# Reality and interlacing of the zeros of the matching polynomial (Heilmann–Lieb theorem)

## Definitions and premises

Let $G$ be a finite undirected graph with $n$ vertices, without loops or multiple edges. For a conjugated carbon skeleton the vertices are the atoms of the π system and the edges are the bonds between them; all edges carry the same weight. The notation $s\sim r$ means that $s$ and $r$ are joined by an edge, and the degree of $r$ is the number of such neighbours $s$. The graph $G-r$ is obtained by deleting $r$ together with its edges. A graph obtained by deleting vertices in this way is an induced subgraph of $G$. A path is a sequence of distinct vertices, each adjacent to the next, and a cycle is a path of at least three vertices closed by an edge between its ends.

A $k$-matching is a set of $k$ edges no two of which share a vertex. Let $m(G,k)$ be the number of $k$-matchings, with $m(G,0)=1$, and with $m(G,k)=0$ for $k<0$ or $2k>n$. The matching polynomial is

$$
\alpha(G,x)=\sum_{k=0}^{\lfloor n/2\rfloor}(-1)^k\,m(G,k)\,x^{\,n-2k}. \tag{1}
$$

The graph without vertices has $\alpha=1$. By (1), $\alpha(G,x)$ is monic of degree $n$, has real coefficients, and obeys $\alpha(G,-x)=(-1)^n\alpha(G,x)$. Its zeros, counted with multiplicity, are therefore symmetric about the origin.

## Statement

Let $n\ge1$ and let $r$ be any vertex of $G$.

**I. Recurrence.** With the sum taken over the neighbours of $r$,

$$
\alpha(G,x)=x\,\alpha(G-r,x)-\sum_{s\sim r}\alpha(G-r-s,x). \tag{2}
$$

**II. Reality.** All zeros of $\alpha(G,x)$ are real. They are labelled $x_1\ge x_2\ge\dots\ge x_n$, each repeated according to its multiplicity.

**III. Interlacing.** The zeros $y_1\ge\dots\ge y_{n-1}$ of $\alpha(G-r,x)$ satisfy

$$
x_1\ge y_1\ge x_2\ge y_2\ge\dots\ge y_{n-1}\ge x_n. \tag{3}
$$

**IV. Upper bound.** If no degree in $G$ exceeds $D$, where $D\ge2$, then

$$
|x_j|<2\sqrt{D-1},\qquad j=1,\dots,n. \tag{4}
$$

**V. Lower bound for regular graphs.** Suppose that every vertex has degree $D\ge2$ and that no cycle has fewer than $g$ vertices, where $g\ge3$. Define polynomials by

$$
P_0=1,\quad P_1=x,\quad P_{j+1}=xP_j-(D-1)P_{j-1},\qquad Q_g=xP_{g-1}-D\,P_{g-2}, \tag{5}
$$

and let $\xi$ be the largest real zero of $Q_g$. Then

$$
x_1\ge\xi>2\sqrt{D-1}\,\cos\frac{\pi}{g+1}. \tag{6}
$$

Parts I to IV constitute the Heilmann–Lieb theorem. Part V shows that the constant in (4) cannot be replaced by a smaller one that depends on $D$ alone.

## Proof of the recurrence

Divide the $k$-matchings of $G$ according to what happens at $r$. Those that leave $r$ uncovered are the $k$-matchings of $G-r$. Each of the others contains one edge $rs$, and its remaining $k-1$ edges avoid both $r$ and $s$, so they form a $(k-1)$-matching of $G-r-s$. Conversely, adding the edge $rs$ to any such matching gives a $k$-matching of $G$. Hence

$$
m(G,k)=m(G-r,k)+\sum_{s\sim r}m(G-r-s,k-1).
$$

Multiply by $(-1)^kx^{n-2k}$ and sum over $k$. The graph $G-r$ has $n-1$ vertices and $x^{n-2k}=x\cdot x^{(n-1)-2k}$, so the first term gives $x\,\alpha(G-r,x)$. The graph $G-r-s$ has $n-2$ vertices and

$$
(-1)^kx^{n-2k}=-(-1)^{k-1}x^{(n-2)-2(k-1)},
$$

so each neighbour gives $-\alpha(G-r-s,x)$. This proves (2).

The remaining proofs use the ratio

$$
R(G,r;x)=\frac{\alpha(G,x)}{\alpha(G-r,x)}.
$$

Dividing (2) by $\alpha(G-r,x)$ gives

$$
R(G,r;x)=x-\sum_{s\sim r}\frac{1}{R(G-r,s;x)}. \tag{7}
$$

Equation (7) holds at every real or complex point at which $\alpha(G-r)$ and all the $\alpha(G-r-s)$ differ from zero. If $r$ has no neighbours, the sum is empty and $R=x$.

## Proof of reality

Fix a complex number $z$ with $\operatorname{Im}z>0$. The claim is that every graph satisfies

$$
\alpha(G,z)\ne0,\qquad \operatorname{Im}R(G,r;z)\ge\operatorname{Im}z\quad\text{for each vertex } r. \tag{8}
$$

The proof is by induction on $n$. For $n=0$ the polynomial is 1 and there is no vertex to consider. For $n=1$ both $\alpha$ and $R$ equal $z$.

Let $n\ge2$ and assume (8) for all graphs with fewer vertices. Then $\alpha(G-r,z)$ and the $\alpha(G-r-s,z)$ are nonzero, so (7) applies, and each $w_s=R(G-r,s;z)$ has a positive imaginary part. For any nonzero complex $w$,

$$
-\frac1w=-\frac{\bar w}{|w|^2},\qquad \operatorname{Im}\left(-\frac1w\right)=\frac{\operatorname{Im}w}{|w|^2}.
$$

The imaginary part of (7) is therefore

$$
\operatorname{Im}R(G,r;z)=\operatorname{Im}z+\sum_{s\sim r}\frac{\operatorname{Im}w_s}{|w_s|^2}\ge\operatorname{Im}z>0 .
$$

In particular $R(G,r;z)\ne0$, and so $\alpha(G,z)=R(G,r;z)\,\alpha(G-r,z)$ is a product of two nonzero factors. This completes the induction.

Thus $\alpha(G,x)$ has no zero in the upper half-plane. Its coefficients are real, so a zero in the lower half-plane would have a complex conjugate zero in the upper one. All $n$ zeros are consequently real, which proves II.

## Proof of interlacing

Consider the rational function

$$
F(z)=\frac{\alpha(G-r,z)}{\alpha(G,z)}=\frac{1}{R(G,r;z)} .
$$

It has real coefficients, its poles are real by II, and (8) gives $\operatorname{Im}F(z)<0$ for $\operatorname{Im}z>0$.

**The poles are simple and have positive residues.** Near a pole $\mu$ of order $p$, the leading term of $F$ is $c\,(z-\mu)^{-p}$ with real $c\ne0$. Put $z=\mu+\delta e^{i\theta}$ with $\delta>0$ and $0<\theta<\pi$. Then

$$
\lim_{\delta\to0}\delta^{\,p}\operatorname{Im}F(\mu+\delta e^{i\theta})=-c\sin p\theta .
$$

The left side is a limit of negative numbers, so $c\sin p\theta\ge0$ throughout $0<\theta<\pi$. For $p\ge2$ the sine takes both signs in this interval, which is a contradiction. Hence $p=1$, and then $c>0$.

**One zero lies between consecutive poles.** Let the poles be $\mu_1>\dots>\mu_q$. The numerator and denominator of $F$ are monic, of degrees $n-1$ and $n$, so $zF(z)\to1$ at infinity. The partial fraction expansion therefore has no polynomial part:

$$
F(z)=\sum_{i=1}^{q}\frac{c_i}{z-\mu_i},\qquad c_i>0,\qquad\sum_{i=1}^q c_i=1. \tag{9}
$$

On the real axis, away from the poles,

$$
F'(x)=-\sum_{i=1}^q\frac{c_i}{(x-\mu_i)^2}<0 .
$$

As $x$ rises from $\mu_{i+1}$ to $\mu_i$, the function $F$ falls strictly from $+\infty$ to $-\infty$. It has one zero in each of these $q-1$ intervals.

**Common factors preserve the order.** Write $\alpha(G)=WU$ and $\alpha(G-r)=WV$, where $W$ is the monic greatest common divisor. Then $F=V/U$ is in lowest terms. The zeros of $U$ are the $q$ simple poles, and $V$ has degree $q-1$, so the $q-1$ zeros just found are all the zeros of $V$. The zeros of $U$ and $V$ thus alternate, with a zero of $U$ at each end.

For real $t$, let $N_G(t)$ count the zeros of $\alpha(G)$ greater than $t$, with multiplicity. Because of the alternation, $U$ has either as many zeros above $t$ as $V$ or one more. The factor $W$ adds the same number to both counts, so

$$
0\le N_G(t)-N_{G-r}(t)\le1. \tag{10}
$$

If $y_j>x_j$, the choice $t=x_j$ gives $N_{G-r}\ge j$ and $N_G\le j-1$, contrary to the left inequality. If $x_{j+1}>y_j$, the choice $t=y_j$ gives $N_G\ge j+1$ and $N_{G-r}\le j-1$, contrary to the right inequality. Hence $x_j\ge y_j\ge x_{j+1}$ for $j=1,\dots,n-1$, which is (3).

Equality can occur in (3). The three-vertex path has $\alpha=x^3-2x$, and deleting its middle vertex leaves $\alpha=x^2$, so that $y_1=x_2=y_2=0$.

Repeated use of (3) shows that the zeros belonging to any induced subgraph $H$ lie in $[x_n,x_1]$. Since $\alpha(H,x)$ is monic,

$$
\alpha(H,x)>0\qquad\text{for } x>x_1 . \tag{11}
$$

## Proof of the upper bound

Put $b=\sqrt{D-1}$, so that $b\ge1$, and fix a real $x\ge2b$. The claim is that every graph $H$ with degrees at most $D$ has two properties:

- (a) $\alpha(H,x)>0$;
- (b) $R(H,u;x)>b$ for each vertex $u$ whose degree in $H$ is at most $D-1$.

Both hold for the graph without vertices. Assume them for all graphs with fewer vertices than $H$, and let $u$ be a vertex of $H$ of degree $d$. By (a) for the smaller graphs, (7) applies.

If $d=0$, then $R(H,u;x)=x\ge2b>b$. If $d\ge1$, each neighbour $s$ of $u$ loses an edge when $u$ is deleted, so its degree in $H-u$ is at most $D-1$. Property (b) for $H-u$ gives $0<1/R(H-u,s;x)<1/b$, and (7) yields

$$
R(H,u;x)>x-\frac db\ge2b-\frac db .
$$

For $d\le D-1=b^2$ the right side is at least $2b-b=b$, which establishes (b) for $H$. For $d=D=b^2+1$,

$$
R(H,u;x)>2b-\frac{b^2+1}{b}=\frac{b^2-1}{b}=\frac{D-2}{\sqrt{D-1}}\ge0 ,
$$

where the last step uses $D\ge2$. In every case $R(H,u;x)$ is strictly positive, so $\alpha(H,x)=R(H,u;x)\,\alpha(H-u,x)>0$. This establishes (a) and completes the induction.

Hence $\alpha(G,x)$ has no zero with $x\ge2b$, the endpoint included. By the symmetry of the zeros it has none with $x\le-2b$, and (4) follows. The premise $D\ge2$ cannot be dropped: a single edge has maximum degree 1 and $\alpha=x^2-1$, whose zeros $\pm1$ violate (4) with $D=1$.

## Proof of the lower bound

Let $G$ satisfy the premises of V and take $x>x_1$. By (11), every ratio $R$ formed from induced subgraphs of $G$ is positive. To a path $v_0,v_1,\dots,v_l$ that starts at $v_0=r$ and has $l$ edges, assign the ratio

$$
R(G-v_0-\dots-v_{l-1},\,v_l;\,x).
$$

Equation (7) says that the ratio of a path equals $x$ minus the sum of the reciprocal ratios of its extensions by one edge. Since all these ratios are positive, none of them exceeds $x$.

For $1\le l\le g-2$, the end vertex $v_l$ has no neighbour among $v_0,\dots,v_{l-2}$, because such an edge would close a cycle of at most $l+1\le g-1$ vertices. The path therefore has $D-1$ extensions. Define

$$
\rho_1=x,\qquad\rho_{j+1}=x-\frac{D-1}{\rho_j}. \tag{12}
$$

Every path with $g-1$ edges has a ratio of at most $\rho_1$. Suppose that every path with $l+1$ edges has a ratio of at most $\rho_{g-l-1}$. Then $\rho_{g-l-1}$ is positive, each reciprocal ratio is at least $1/\rho_{g-l-1}$, and every path with $l$ edges has a ratio of at most $x-(D-1)/\rho_{g-l-1}=\rho_{g-l}$. Descending to $l=1$ shows that $\rho_1,\dots,\rho_{g-1}$ are all positive. The starting vertex has $D$ neighbours, so

$$
0<R(G,r;x)\le x-\frac{D}{\rho_{g-1}}. \tag{13}
$$

Dividing the recurrence in (5) by $P_j$ reproduces (12), with $\rho_j=P_j/P_{j-1}$. Hence $P_{g-1}=\rho_1\rho_2\cdots\rho_{g-1}>0$, and multiplying (13) by $P_{g-1}$ gives $Q_g(x)>0$. This holds for every $x>x_1$, so no real zero of $Q_g$ exceeds $x_1$.

To locate such a zero, put $x=2b\cos\theta$ with $0<\theta<\pi$. The identity $2\cos\theta\,\sin(j+1)\theta=\sin(j+2)\theta+\sin j\theta$ shows that the recurrence and the initial values in (5) are satisfied by

$$
P_j=b^{\,j}\,\frac{\sin(j+1)\theta}{\sin\theta}.
$$

Equation (5) also gives $Q_g=P_g-P_{g-2}$. At $\theta=\pi/(g+1)$ one has $P_g=0$ and $P_{g-2}>0$, so $Q_g$ is negative there. Being monic, $Q_g$ is positive for large $x$, and it therefore has a real zero above $2b\cos[\pi/(g+1)]$. This proves (6).

By the Erdős–Sachs theorem, for every $D\ge2$ and $g\ge3$ there is a finite graph with all degrees equal to $D$ and no cycle shorter than $g$. As $g\to\infty$ the right side of (6) tends to $2\sqrt{D-1}$, so the constant in (4) cannot be lowered.

The lower limit $g$ on the cycle length is varied in the plot, which shows the two lower bounds in (6) for $D=3$, continued between integer $g$ by the trigonometric form of $P_j$. The largest zero $x_1$ of any graph that meets the premises of V lies on or above the curve for $\xi$ and below the line $2\sqrt{D-1}\approx 2.828$. This window narrows as $g$ grows and closes in the limit.

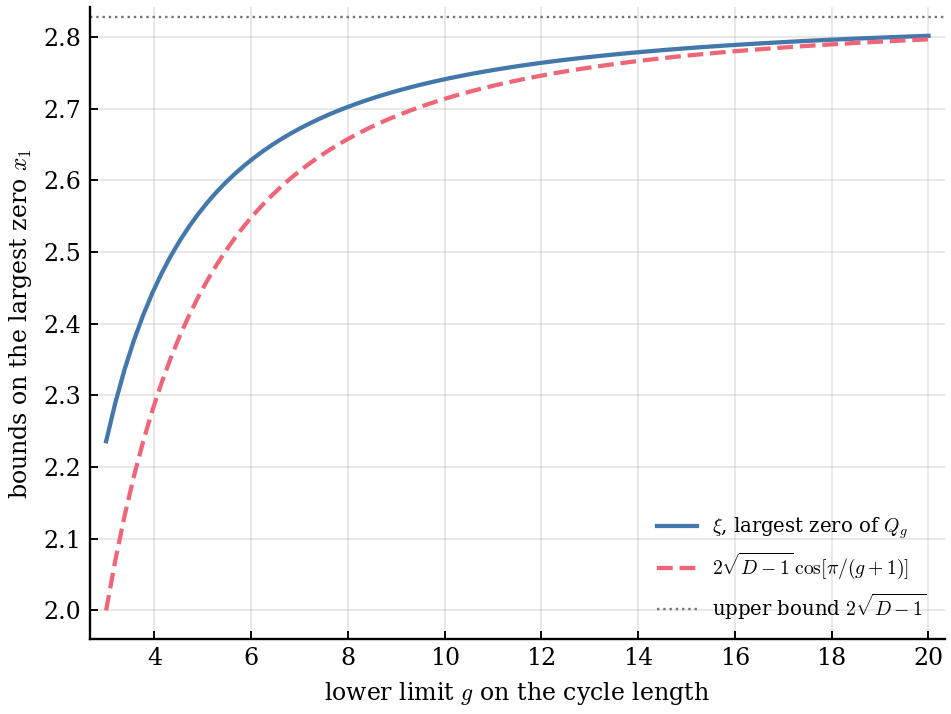

## Consequence for Hückel theory

Take the simple Hückel model, with one orthonormal π orbital per vertex, a common Coulomb integral $\varepsilon_0$, and a common resonance integral $\beta<0$ on the edges. Let $A$ be the adjacency matrix, with $A_{rs}=1$ for $r\sim s$ and $A_{rs}=0$ otherwise. The Hamiltonian is $\varepsilon_0I+\beta A$, and its levels are $\varepsilon_0+\beta\lambda_j$, where $\lambda_1\ge\dots\ge\lambda_n$ are the zeros of $\det(xI-A)$.

Expand this determinant over permutations. A permutation contributes when it leaves each vertex fixed or sends it to a neighbour. It then consists of fixed vertices, transpositions along edges, and cyclic permutations along cycles of $G$. A fixed vertex contributes $x$. A transposition contributes $-1$, the product of its sign and two entries $-1$. The permutations made of $k$ transpositions and $n-2k$ fixed vertices correspond one to one to the $k$-matchings, and together they contribute $(-1)^km(G,k)\,x^{n-2k}$.

Thus $\alpha(G,x)$ is the Hückel characteristic polynomial with all terms that contain a cycle removed, and the two polynomials coincide for a graph without cycles. Define the acyclic reference levels by

$$
E_j=\varepsilon_0+\beta x_j .
$$

By II these levels are real for every skeleton, and by III they interlace the reference levels of the skeleton with one atom removed. For a skeleton with at most three neighbours per atom, IV gives $|E_j-\varepsilon_0|<2\sqrt2\,|\beta|$.

## Numerical illustration: C₆₀

Take for $G$ the graph of the truncated icosahedron, with $n=60$ vertices of degree $D=3$. It has twelve pentagonal and twenty hexagonal faces, and each vertex lies on one pentagon.

**Short cycles.** The trace of $A^l$ counts closed walks of $l$ steps. Here $\operatorname{tr}A^3=0$, so there is no triangle. Each vertex starts $3\cdot3+3\cdot2=15$ closed four-step walks that retrace their edges, and $\operatorname{tr}A^4=900=15n$ leaves none for a four-membered cycle. In the absence of triangles, a closed five-step walk runs round a five-membered cycle, and each such cycle is counted ten times. The value $\operatorname{tr}A^5=120$ shows that the twelve pentagons are all the five-membered cycles. Part V applies with $g=5$.

**The spectrum of zeros.** By II and IV, all sixty zeros are real and

$$
|x_j|<2\sqrt2\approx 2.828.
$$

The number of edges is $m(G,1)=nD/2$. Subtracting the pairs of edges that meet at a vertex from all pairs gives $m(G,2)=\binom{m(G,1)}{2}-n\binom D2$. The polynomial therefore begins

$$
\alpha(G,x)=x^{60}-90\,x^{58}+3825\,x^{56}-\cdots .
$$

The thirty edges that belong to no pentagon cover every vertex once, so $\alpha(G,0)=m(G,30)>0$. There are thus thirty positive and thirty negative zeros. After one vertex is deleted, (3) gives $y_{29}\ge x_{30}>0$ and $y_{31}\le x_{31}<0$. The odd polynomial $\alpha(G-r,x)$ consequently has a simple zero at the origin.

**The largest zero.** For $D=3$, equation (5) gives $P_3=x^3-4x$ and $P_4=x^4-6x^2+4$, so

$$
Q_5=x^5-9x^3+16x=x\,(x^2-x-4)(x^2+x-4),
$$

and $x_1\ge\xi=(1+\sqrt{17})/2\approx 2.562$.

The position of the pentagons allows the path argument to be carried one edge further. Take $x>x_1$ and bound the ratio of every five-edge path by $\rho_1=x$. Among the four-edge paths from $r$, the two that run round the pentagon through $r$ end next to $r$ and have one extension each; all others have two. A path of $l$ edges that does not stay on this pentagon therefore has a ratio of at most $\rho_{6-l}$. A path of $l$ edges that stays on it has a ratio of at most $\sigma_l$, where

$$
\sigma_4=x-\frac1{\rho_1},\qquad \sigma_l=x-\frac1{\sigma_{l+1}}-\frac1{\rho_{5-l}}\quad(l=3,2,1).
$$

Two edges at $r$ lie on the pentagon and one does not, so

$$
0<R(G,r;x)\le f(x)=x-\frac2{\sigma_1}-\frac1{\rho_5}.
$$

No zero of $f$ can therefore exceed $x_1$. Solving $f(x)=0$ between $\xi$ and $2\sqrt2$ gives $\xi'\approx 2.625$, and hence

$$
2.625\approx\xi'\le x_1<2\sqrt2\approx 2.828.
$$

**Comparison with the Hückel levels.** Each row of $A$ sums to 3, so the uniform vector is an eigenvector with eigenvalue 3. Diagonalisation gives $\lambda_1=3$, $\lambda_2\approx 2.757$ and $\lambda_{60}\approx -2.618$. One Hückel eigenvalue thus lies outside the interval $(-2\sqrt2,\,2\sqrt2)$, which contains all sixty zeros of the matching polynomial. The lowest reference level of C₆₀ lies above the lowest Hückel level by $(3-x_1)|\beta|$, an amount between $0.172\,|\beta|$ and $0.375\,|\beta|$.